## Appendix: The cyclotron form factor in the Milnikov–Sokolov estimate

The Milnikov–Sokolov estimate combines classical percolation with tunnelling at saddle points and gives a localisation length $\xi\propto|E|^{-7/3}$. One of its assumptions is that the guiding centre of the cyclotron orbit moves in the bare potential, as if the orbit had no extent. This appendix drops that assumption for the lowest Landau level. The exponent survives, and the amplitude of $\xi$ falls by the factor $(1+\ell^2/d^2)^{-5/3}$.

### Premises and conventions

The magnetic length is $\ell=\sqrt{\hbar/(eB)}$, and mixing between Landau levels is left out. Energies $E$ are measured from the unperturbed level. The potential $V(\mathbf r)$ is a Gaussian random field with zero mean and

$$
\langle V(\mathbf r)V(\mathbf r')\rangle=V_0^2\,e^{-|\mathbf r-\mathbf r'|^2/(2d^2)} .
$$

This fixes the meaning of $V_0$ and $d$. The model system has $d/\ell=$ 4. Since $V$ and $-V$ have the same statistics, the percolation threshold lies at $E=0$.

### Where the assumption enters

Near the threshold, contours at energy $E$ have the typical size

$$
\xi_p=c\,d\left|\frac{E}{V_0}\right|^{-4/3},\qquad |E|\ll V_0,
$$

where $4/3$ is the correlation-length exponent of two-dimensional percolation and $c$ is a number set by the shape of the correlator. Neighbouring clusters are taken to meet at saddles whose height is the threshold value, zero.

Take $E=-|E|$ and expand the potential at such a saddle as $\tfrac12(bY^2-aX^2)$, with $a,b>0$. The guiding-centre coordinates obey $[X,Y]=i\ell^2$ for a suitable orientation of the axes, so $Y/\ell^2$ acts as the wave number conjugate to $X$, up to a sign. In the forbidden interval $Y$ is imaginary, and the tunnelling action in units of $\hbar$ is

$$
S=\frac1{\ell^2}\int_{-\sqrt{2|E|/a}}^{\sqrt{2|E|/a}}\sqrt{\frac{2|E|-aX^2}{b}}\;dX
=\frac{\pi|E|}{E_1},\qquad E_1=\ell^2\sqrt{ab}.
$$

A typical saddle curvature $\sqrt{ab}$ must be a number $\kappa$ times $V_0/d^2$, so $E_1=\kappa V_0\ell^2/d^2$.

The transmission probability of a quadratic saddle is $1/(1+e^{2S})$. For $|E|>E_1$, replacing it by $e^{-2S}$ makes a relative error below $e^{-2\pi}$, which is 0.187 %. The amplitude then falls by $e^{-S}$ at each crossing. Over a distance $L$ there are $L/\xi_p$ crossings, and interference between alternative routes is left out. Writing the total decay as $e^{-L/\xi}$ gives

$$
\xi=\frac{\xi_p}{S}=\frac{c\,\kappa}{\pi}\,\frac{\ell^2}{d}\left|\frac{E}{V_0}\right|^{-7/3}.
$$

The bare potential has been used twice: its contours fix $\xi_p$, and its curvatures fix $E_1$. Both steps need revision when the cyclotron orbit has a finite extent.

### The potential seen by the guiding centre

Split the electron position into guiding centre and cyclotron coordinate, $\mathbf r=\mathbf R+\boldsymbol\rho$. The two parts commute, so each Fourier component of the potential factorises:

$$
e^{i\mathbf q\cdot\mathbf r}=e^{i\mathbf q\cdot\mathbf R}\,e^{i\mathbf q\cdot\boldsymbol\rho}.
$$

In the lowest Landau level, the component $s$ of $\boldsymbol\rho$ along $\mathbf q$ has the probability density $e^{-s^2/\ell^2}/(\sqrt\pi\,\ell)$. Hence

$$
\langle e^{i\mathbf q\cdot\boldsymbol\rho}\rangle
=\int_{-\infty}^{\infty}\frac{e^{-s^2/\ell^2}}{\sqrt\pi\,\ell}\cos(qs)\,ds
=e^{-q^2\ell^2/4}.
$$

The projected Hamiltonian is therefore a sum of operators $e^{i\mathbf q\cdot\mathbf R}$ with coefficients $V_{\mathbf q}e^{-q^2\ell^2/4}$. Replacing the operator $\mathbf R$ by a classical position gives its Weyl symbol $W(\mathbf R)$. This smoothed potential takes the place of $V$ in the contours and in the saddle action.

The commutator of $X$ and $Y$ already accounts for the quantum spread of the guiding centre. Averaging $e^{i\mathbf q\cdot\mathbf R}$ over a coherent state as well would insert a second factor $e^{-q^2\ell^2/4}$ and count that spread twice.

### The corrected length

The power spectrum of $V$ is proportional to $e^{-q^2d^2/2}$. Smoothing multiplies it by the square of the form factor, $e^{-q^2\ell^2/2}$. With $\lambda=\ell^2/d^2$, the inverse Fourier transform is

$$
\langle W(\mathbf r)W(\mathbf r')\rangle
=\frac{V_0^2}{1+\lambda}
\exp\!\left[-\frac{|\mathbf r-\mathbf r'|^2}{2d^2(1+\lambda)}\right].
$$

The correlator is again Gaussian, with the replacements

$$
V_0\to\frac{V_0}{\sqrt{1+\lambda}},\qquad d\to d\sqrt{1+\lambda}.
$$

A Gaussian random field with zero mean is fixed by its correlator. Thus $W$ has the same statistics as $V$ after a change of the energy and length scales, and the numbers $c$ and $\kappa$ keep their values. The magnetic length in $[X,Y]$ is unchanged.

At fixed $E$, $V_0$, $d$ and $\ell$, the contour size acquires the factor

$$
(1+\lambda)^{1/2}(1+\lambda)^{-2/3}=(1+\lambda)^{-1/6}.
$$

The first part comes from the longer correlation length and the second from the weaker potential. The tunnelling energy, proportional to $V_0\ell^2/d^2$, acquires

$$
(1+\lambda)^{-1/2}(1+\lambda)^{-1}=(1+\lambda)^{-3/2}.
$$

Since $\xi=\xi_pE_1/(\pi|E|)$, the two factors multiply:

$$
\boxed{\;\frac{\xi_{\rm corrected}}{\xi}=\left(1+\frac{\ell^2}{d^2}\right)^{-5/3}
=1-\frac53\,\frac{\ell^2}{d^2}+O\!\left(\frac{\ell^4}{d^4}\right)\;}
$$

The closed form is the effect of the form factor within the estimate; the term linear in $\ell^2/d^2$ is its first correction. Most of it comes from the saddles: they contribute $-\tfrac32\lambda$, and the contours contribute $-\tfrac16\lambda$. Smoothing flattens the saddles, which lengthens the forbidden path at a given energy and raises the action.

The ratio of corrected to uncorrected value is plotted against $d/\ell$ for $\xi$ and for its two parts, $\xi_p$ and $E_1$, with $E$, $V_0$, $d$ and $\ell$ the same in both values. The curve for $E_1$ stays close to the closed form for $\xi$, while the contour size changes little. The first-order result lies below the closed form and departs from it increasingly as $d/\ell$ decreases; at the model's $d/\ell=$ 4 the two are still close.

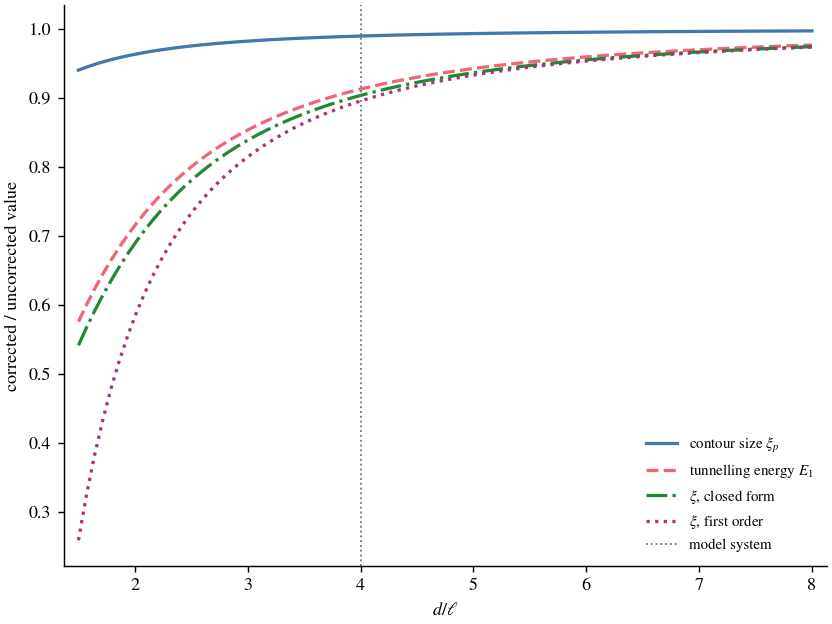

### Size of the correction in the model

For $d/\ell=$ 4, $\lambda=$ 0.06250. The first correction lowers $\xi$ by 10.4 %, and the closed form lowers it by 9.61 %. The separate changes are as follows.

| Quantity at fixed $E$ | Factor | First-order change | Value of the factor |
|---|---:|---:|---:|
| Potential strength | $(1+\lambda)^{-1/2}$ | $-\lambda/2$ | 0.9701 |
| Correlation length | $(1+\lambda)^{1/2}$ | $+\lambda/2$ | 1.031 |
| Contour size $\xi_p$ | $(1+\lambda)^{-1/6}$ | $-\lambda/6$ | 0.9899 |
| Tunnelling energy $E_1$ | $(1+\lambda)^{-3/2}$ | $-3\lambda/2$ | 0.9131 |
| Localisation length $\xi$ | $(1+\lambda)^{-5/3}$ | $-5\lambda/3$ | 0.9039 |

None of these factors depends on $E$. The slope of $\ln\xi$ against $\ln|E|$ therefore remains $-7/3$, and the correction shifts the line without tilting it. The same shift can be read along the energy axis: a given localisation length is reached at an energy $|E|$ smaller by the factor $(1+\lambda)^{-5/7}$, a reduction of 4.24 %.

The energy window of the estimate moves too. Its lower edge $E_1$ falls more than the potential strength that sets its upper scale. Their ratio rises from $d^2/(\kappa\ell^2)$ to $(d^2+\ell^2)/(\kappa\ell^2)$, which for this model is from 16$/\kappa$ to 17$/\kappa$. The finite cyclotron orbit thus reduces the localisation length while slightly widening the window in which the $7/3$ law was derived.